# Inserting a level below the ground state: margin comments

**The statement under comment.** Let $H=-d^2/dx^2+V$ on the whole line, in units with $\hbar^2/2m=1$. Let $u>0$ solve $Hu=\varepsilon u$ and grow at both ends. Then
$$V_1=V-2(\ln u)''$$
has the levels $E_n$ of $H$ and one more, $\varepsilon$, below them. The new state is proportional to $1/u$, and the others are $(\psi_n'-(u'/u)\psi_n)/\sqrt{E_n-\varepsilon}$.

### 1. On "grows at both ends"

The premises are these: $V$ is real and continuous, $u$ is a positive solution for real $\varepsilon$, and growth means
$$\int_{-\infty}^{\infty}\frac{dx}{u^2}<\infty .$$
It follows that $u$ itself is not square integrable. By the Cauchy–Schwarz inequality,
$$2L=\int_{-L}^{L}u\cdot\frac1u\,dx\le\|u\|\,\|1/u\|,$$
which fails for large $L$ if both norms are finite.

### 2. On "$V_1=V-2(\ln u)''$"

Put $w=u'/u$, which is finite because $u$ has no zero. Then
$$w'+w^2=\frac{u''}{u}=V-\varepsilon .$$
Define $A=d/dx-w$ and $A^\dagger=-d/dx-w$. On a function $f$,
$$A^\dagger Af=-(f'-wf)'-w(f'-wf)=-f''+(w'+w^2)f=(H-\varepsilon)f,$$
$$AA^\dagger f=(-f'-wf)'-w(-f'-wf)=-f''+(w^2-w')f .$$
Since $w^2-w'=V-\varepsilon-2w'$, the second product is $H_1-\varepsilon$, where $H_1=-d^2/dx^2+V_1$ and $V_1=V-2w'$.

### 3. On which operators are meant

Let $A$ now denote the closure in $L^2$ of $d/dx-w$ on smooth functions of compact support. Its adjoint $A^*$ acts as $-d/dx-w$ on all $f\in L^2$ for which $-f'-wf$, taken in the distributional sense, lies in $L^2$.

For smooth $\varphi$ of compact support, integration by parts has no boundary terms, so
$$\langle\varphi,(H-\varepsilon)\varphi\rangle=\|A\varphi\|^2\ge0,\qquad \langle\varphi,(H_1-\varepsilon)\varphi\rangle=\|A^*\varphi\|^2\ge0 .$$
Both potentials are continuous and both forms are bounded below. By the Povzner–Wienholtz theorem each expression therefore has one self-adjoint realisation, the closure from these functions. Call these realisations $H$ and $H_1$.

By von Neumann's theorem $A^*A$ and $AA^*$ are self-adjoint. They act on the smooth functions of compact support as in comment 2: $A\varphi$ and $A^*\varphi$ are continuously differentiable with compact support, and smoothing such functions shows that they lie in the domains of both $A$ and $A^*$. Hence
$$H-\varepsilon=A^*A,\qquad H_1-\varepsilon=AA^* .$$

### 4. On "the new state is $1/u$"

If $Af=0$, then $(f/u)'=0$ and $f=cu$. This is in $L^2$ for $c=0$ alone, so $\ker A=\{0\}$.

If $A^*f=0$, then $(uf)'=0$ and $f=c/u$. This is in $L^2$ by the growth premise, so $\ker A^*$ is one-dimensional. Thus $H_1$ has the simple eigenvalue $\varepsilon$ with normalised state $\|1/u\|^{-1}/u$.

### 5. On "and no other levels"

Write the polar decomposition $A=U|A|$ with $|A|=(A^*A)^{1/2}$. Because $\ker A=\{0\}$, $U$ maps $L^2$ isometrically onto the orthogonal complement of $\ker A^*$, which is the complement of $1/u$. On that complement
$$H_1-\varepsilon=AA^*=U(A^*A)U^*=U(H-\varepsilon)U^* .$$
So $H_1$ is $\varepsilon$ on one dimension and a unitary copy of $H$ on the rest:
$$\sigma(H_1)=\{\varepsilon\}\cup\sigma(H).$$
No level is lost and none is added besides $\varepsilon$, and a continuous spectrum is carried over too.

### 6. On the factor $1/\sqrt{E_n-\varepsilon}$

Let $H\psi_n=E_n\psi_n$ with $\|\psi_n\|=1$. Then
$$E_n-\varepsilon=\langle\psi_n,A^*A\psi_n\rangle=\|A\psi_n\|^2>0,$$
the strict sign coming from $\ker A=\{0\}$. So $\varepsilon$ lies below every $E_n$. Since $|A|\psi_n=\sqrt{E_n-\varepsilon}\,\psi_n$,
$$U\psi_n=\frac{A\psi_n}{\sqrt{E_n-\varepsilon}}=\frac{\psi_n'-(u'/u)\psi_n}{\sqrt{E_n-\varepsilon}} .$$
These states are orthonormal because $U$ is an isometry. If the $\psi_n$ form a basis, they and the normalised $1/u$ form a basis as well.

### 7. On the free particle

Take $V=0$ and $u=\cosh\kappa x$ with $\kappa>0$. Then $\varepsilon=-\kappa^2$, $w=\kappa\tanh\kappa x$, and
$$V_1=-2\kappa^2\,\mathrm{sech}^2\kappa x .$$
The growth premise holds, since $\int\mathrm{sech}^2\kappa x\,dx=2/\kappa$.

For $k>0$ the plane wave $e^{ikx}$ is not in $L^2$, but the products of comment 2 hold for differential expressions. From $AA^\dagger A=A(A^\dagger A)$, the function
$$\phi_k=Ae^{ikx}=(ik-\kappa\tanh\kappa x)\,e^{ikx}$$
solves $H_1\phi_k=k^2\phi_k$. Its limiting forms are
$$\phi_k\to(ik+\kappa)e^{ikx}\ (x\to-\infty),\qquad \phi_k\to(ik-\kappa)e^{ikx}\ (x\to+\infty).$$
Let the incident wave be $e^{ikx}$ from the left, the reflected wave $R\,e^{-ikx}$ and the transmitted wave $T\,e^{ikx}$. No $e^{-ikx}$ appears on the left, so
$$R=0,\qquad T=\frac{ik-\kappa}{ik+\kappa}=\frac{k+i\kappa}{k-i\kappa},\qquad |T|=1 .$$
The pole of $T$ at $k=i\kappa$ marks the new level: there $\phi_k=-\kappa\,\mathrm{sech}\,\kappa x$, a multiple of $1/u$.

### 8. On finding $u$ for the oscillator

For mass $m$ and frequency $\omega$ put $x=\ell y$ with $\ell=\sqrt{\hbar/m\omega}$. The Hamiltonian is then $\hbar\omega/2$ times $-d^2/dy^2+y^2$, whose levels are $2n+1$. From here on $u$, $w$, $V$ and $V_1$ are functions of $y$, primes on them are $y$-derivatives, and energies are in units of $\hbar\omega/2$ unless a unit is given.

A level at a distance $\Delta>0$ below the ground state has $\varepsilon=1-2\Delta/\hbar\omega$. Insert $u=e^{-y^2/2}g(z)$ with $z=y^2$ into $u''=(y^2-\varepsilon)u$:
$$z\,g_{zz}+\left(\tfrac12-z\right)g_z-a\,g=0,\qquad a=\frac{1-\varepsilon}{4}=\frac{\Delta}{2\hbar\omega}.$$
This is Kummer's equation. Choose the even solution
$$u=e^{-y^2/2}M\!\left(a,\tfrac12,y^2\right),\qquad M(a,b,z)=\sum_{j\ge0}\frac{(a)_j}{(b)_j}\frac{z^j}{j!}.$$
Every coefficient is positive for $a>0$, so $u>0$.

The odd solution $v=y\,e^{-y^2/2}M(a+\tfrac12,\tfrac32,y^2)$ has Wronskian $uv'-vu'=1$, its value at $y=0$. Hence $(v/u)'=1/u^2$. With $M(a,b,z)\sim\Gamma(b)e^zz^{a-b}/\Gamma(a)$ for $z\to+\infty$,
$$\int_{-\infty}^{\infty}\frac{dy}{u^2}=2\lim_{y\to\infty}\frac vu=\frac{\Gamma(a)}{\Gamma(a+\frac12)}\equiv N .$$
This is finite, so the growth premise holds.

### 9. On the shape of the new well

Eliminating $w'$ by $w'=y^2-\varepsilon-w^2$ gives
$$V_1=2w^2-y^2+2\varepsilon,\qquad w=-y+4a\,y\,\frac{M(a+1,\frac32,y^2)}{M(a,\frac12,y^2)} .$$
At the centre $w=0$, so $V_1(0)=2\varepsilon$.

Far out, the next term of the expansion, $M\propto e^zz^{a-b}[1+(1-a)(b-a)/z+O(z^{-2})]$, gives $w=y+(2a-1)/y+O(y^{-3})$. Then $w^2=y^2-\varepsilon-1+O(y^{-2})$ and $V_1-y^2\to-2$. In physical units the outer walls are lowered by $\hbar\omega$.

### 10. Numerical illustration

Consider a model electron in a parabolic semiconductor well, with an assumed constant effective mass of 0.1 free-electron masses. Let $\hbar\omega=$ 10 meV and $\Delta=$ 25 meV. Then $\ell=$ 8.73 nm, $\varepsilon=$ −4.00, $a=$ 1.25 and $N=$ 0.986.

| $y$ | $x$ (nm) | original potential (meV) | new potential (meV) |
|---|---|---|---|
| 0 | 0 | 0 | -40.0 |
| 1 | 8.7 | 5.0 | -1.4 |
| 2 | 17.5 | 20.0 | 13.0 |
| 3 | 26.2 | 45.0 | 36.5 |

The inserted state, normalised in $x$, is $(\ell N)^{-1/2}/u(x/\ell)$. Its probability density at the centre is $1/(\ell N)=$ 0.116 nm$^{-1}$.

The lowest four levels of the new well are
$$-20.0,\quad 5.0,\quad 15.0,\quad 25.0\ \text{meV}.$$
The first is the inserted level, and the others are the three lowest levels of the original oscillator.

How does the shape of the new well depend on the distance $\Delta$ of the inserted level below the ground state? The plot compares the original potential with the new one for three values of $\Delta$, at fixed $\hbar\omega=$ 10 meV. At $\Delta=$ 2 meV the new potential has two minima with a hump between them, at $\Delta=\hbar\omega$ it is the original parabola lowered by $\hbar\omega$, and at $\Delta=$ 25 meV it has a single deep dip at the centre.

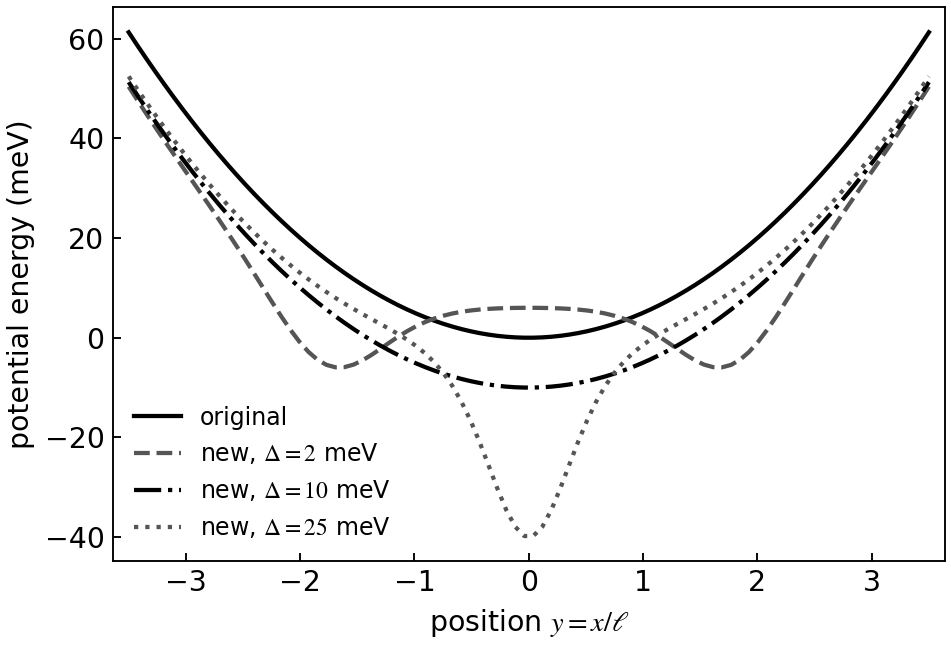

